Coulomb-capture time for metal–acceptor pairing

Statement

Let singly positive interstitial ions M⁺, such as Fe_i⁺ or Cr_i⁺, diffuse with diffusivity D in a crystal of permittivity ε at temperature T. Fixed acceptors of charge −q and density N_A capture them. With the capture radius

R = q²/(4πεkT),

the unpaired fraction S obeys

S(t) = exp(−t/τ), τ = 1/(4πDRN_A) = εkT/(q²DN_A).

The premises are SI units, q > 0, the Einstein relation, a uniform initial distribution of ions, far fewer ions than acceptors, no dissociation of pairs, an acceptor field not screened by mobile carriers, and a contact radius a that tends to zero. At r = R the Coulomb energy of an ion and an acceptor has magnitude kT.

One ion and one acceptor in a neutral cell give this law with a single decaying mode.

The smallest model

An acceptor sits at the centre of a sphere of volume 1/N_A, whose radius b satisfies b³ = 3/(4πN_A). A fixed, uniform background of charge density +qN_A represents the holes and makes the cell neutral. One ion of charge +q starts anywhere in the cell with equal probability per volume. It is reflected at r = b and is removed when it reaches the acceptor.

Let p(r,t) be the probability density of the unpaired ion. The solution is

p(r,t) = N_A exp(−t/τ), 0 < r < b.

The density stays uniform while it decays, and its integral over the cell is S(t) = exp(−t/τ).

Proof for the cell

1. Field. The charge inside radius r, without the ion itself, is −q(1 − r³/b³). By Gauss's law the potential energy U of the ion, written as u = U/kT, has the slope

du/dr = R(1/r² − r/b³), so that u = −R/r − Rr²/(2b³)

up to a constant. The slope vanishes at r = b.

2. Motion. With the Einstein relation, the outward radial current density is

j = −D(∂p/∂r + p du/dr),

and conservation of probability requires ∂p/∂t = −(1/r²) ∂(r²j)/∂r.

3. Solution. For a uniform p the diffusion term is zero, and r²j = −DRp(1 − r³/b³). Conservation then gives

∂p/∂t = −(3DR/b³)p = −4πDRN_A p = −p/τ.

The right side does not depend on r, so p remains uniform. The current is zero at r = b, as reflection requires. The inward flow at the acceptor, 4πDRp = exp(−t/τ)/τ, equals −dS/dt, so every lost ion is a paired ion.

4. Absorption. It remains to show that this solution is the limit of a cell with an absorbing sphere of radius a. Let P_a be the density in that cell, with P_a = N_A at the start for a < r < b and P_a = 0 at r = a. The difference p − P_a obeys the same equation, starts at zero, is positive at r = a and carries no current at r = b. By the maximum principle P_a ≤ p.

The mean capture time w(r) from a starting radius r satisfies

(D/r²) exp(u) d/dr[r² exp(−u) dw/dr] = −1, w(a) = 0, w′(b) = 0.

One integration gives

dw/dr = [exp(u(r))/(Dr²)] ∫ z² exp(−u(z)) dz, with z from r to b.

Let S_a(t) be the integral of P_a over a < r < b. Its time integral is N_A∫4πr²w dr. Integrating by parts, using (b³ − r³)/r² = (b³/R) du/dr and exchanging the order of integration, one finds

∫S_a dt = τ(3/b³) ∫ r²[1 − exp(u(a) − u(r))] dr, with r from a to b.

As a → 0, u(a) → −∞ and the right side tends to τ, which is also the time integral of S. Since S_a ≤ S, the integrated difference tends to zero. Because S_a falls with time and S is continuous, S_a(t) → S(t) at every t > 0. This completes the proof.

Comparison with the general statement

For many acceptors, take first one isolated acceptor in an unbounded crystal, without the background. Its potential is u = −R/r. Let the ion density be n far away and zero at the contact radius a. The steady profile is

c(r) = n[1 − exp(R/r − R/a)]/[1 − exp(−R/a)].

Substitution into the inward flow 4πr²D(dc/dr + Rc/r²) gives kₐn, independent of r, with the capture coefficient

kₐ = 4πDR/[1 − exp(−R/a)].

For a → 0 the profile becomes uniform at every fixed r > 0, and kₐ → 4πDR. A neutral absorber of radius R has the profile n(1 − R/r) and the same coefficient 4πDR. This is the sense in which R is a capture radius.

The capture coefficient in units of 4πDR is plotted against a/R, at fixed D and R, for the isolated acceptor and for a neutral absorber of radius a, whose coefficient is 4πDa. As a becomes small compared with R, the acceptor's coefficient levels off at the point-acceptor limit, while that of the neutral absorber falls towards zero. At a = R the acceptor's coefficient is still 1.58 times this limit.

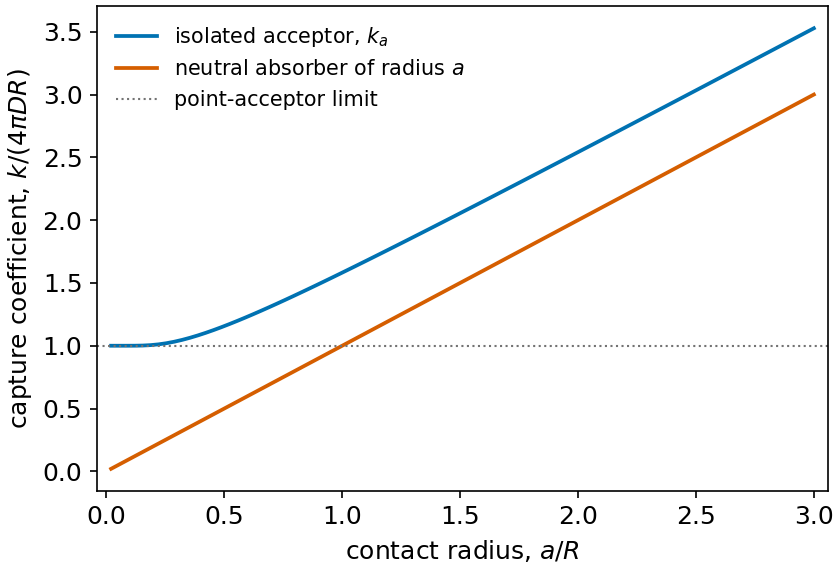

If acceptors capture independently and their unpaired density stays at N_A, the ion density obeys dn/dt = −4πDRN_A n. Its solution is the stated exponential.

The two calculations agree as follows:

• Coefficient: the flow into the acceptor is 4πDR times the surrounding density in both.
• Supply: the isolated acceptor draws ions from infinity. In the cell the inward flow through radius r is smaller by the factor 1 − r³/b³, and the difference is supplied by the uniform decay of the density.
• Time constant: both give τ = 1/(4πDRN_A). 

With the mobility μ = qD/(kT), the same result reads τ = ε/(qμN_A).

Numbers for chromium and boron at 330 K

Consider a model doped semiconductor in which interstitial chromium is assigned the charge +q and each boron acceptor the charge −q. The boron density is 10¹⁶ cm⁻³. The assumed relative permittivity is 12, and the assumed chromium diffusivity at this temperature is 10⁻¹⁷ cm²/s. The results below belong to this model.

• Capture radius: R = 4.22 nm.
• Cell radius: b = 28.8 nm, which is larger than R.
• Pairing time: τ = 1.89 × 10⁶ s, or 21.8 days.
• Paired fraction after 10⁶ s: 1 − S = 0.412.

For an assumed contact radius of 0.3 nm, the isolated-acceptor coefficient kₐ exceeds 4πDR by the relative amount exp(−R/a)/[1 − exp(−R/a)] = 7.8 × 10⁻⁷. The point-acceptor limit therefore changes this coefficient by less than one part in 10⁵.

At fixed T, ε and D, doubling N_A halves τ. For iron under the same premises, the formula is unchanged and D is the diffusivity of Fe_i⁺.